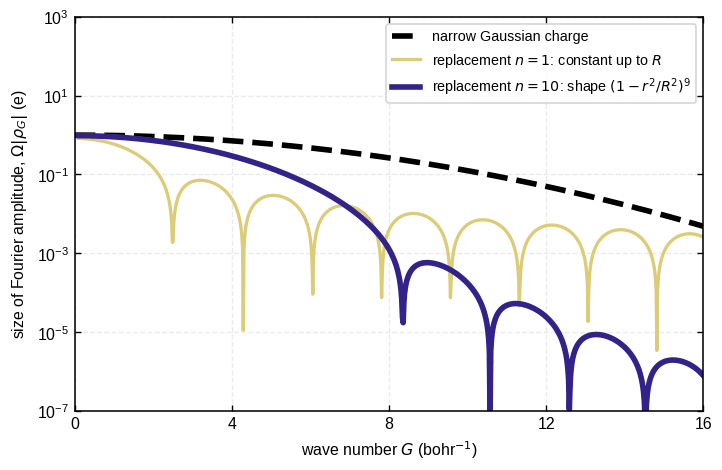

1. **The dashed curve sets the problem.** It belongs to a model charge of one electron unit, a Gaussian packed tightly around the centre of a sphere. Narrow in space means wide in $G$: at the right edge, about half a percent of its amplitude still remains. A plane-wave sum has to reach that far to describe it.

2. **Both solid curves drop below it, though they stand for the same charge seen from outside.** Beyond the sphere radius $R$, the screened potential of a spherical charge depends on a single number: its density integrated with the weight $\sinh(\lambda r)/(\lambda r)$, where $1/\lambda$ is the screening length. Any spherical density inside $R$ with the same integral will do, so a broader one may stand in. Only the potential inside the sphere then needs separate treatment.

3. **The yellow dips measure the sphere.** They are sign changes, so their plotted depths mean nothing, but their spacing does. From the first, near 2.5, to the eighth, near 14.8 bohr$^{-1}$, there are seven intervals of about 1.76. A sharp edge at $R$ makes the amplitude oscillate nearly as $\cos(GR)$, which passes through zero every $\pi/R$, hence $R\approx\pi/1.76\approx1.8$ bohr.

4. **The yellow humps show how sharp that edge is.** Between the humps near 3.2 and 15.7, $G$ grows 4.9-fold and the height falls from about 0.07 to 0.003, close to $4.9^2\approx24$. A density that jumps at $R$ leaves a $G^{-2}$ tail. Now follow the gap between yellow and dashed towards the right edge. It is closing, because a Gaussian eventually falls faster than any power. Spreading the charge out helps only over a limited range if the edge stays sharp.

5. **The blue humps show what a soft edge buys.** The density $(1-r^2/R^2)^9$ reaches zero at $R$ together with its first eight derivatives, and the tail steepens towards $G^{-11}$. From the hump near 9 to the one near 15.2, that law predicts a drop of $(15.2/9)^{11}\approx320$. Compare the two hump heights on the axis.

6. **The left half shows the price.** Before its first dip, blue lies above yellow over a long stretch. Its high power pushes the density towards the centre, making it effectively narrower than the uniform ball, and therefore wider in $G$. Find where blue first passes below yellow: a sum cut off well before that point leaves out larger amplitudes just beyond the cutoff with the smoother shape. Smoothness has to be chosen together with the cutoff.

7. **Last, the far left edge.** Yellow starts slightly low, at about 0.83. The amplitude at $G=0$ is the total charge, so the uniform replacement carries 17% less charge than the original. The weight in observation 2 grows with $r$: charge placed farther out counts for more, and less of it produces the same screened potential outside.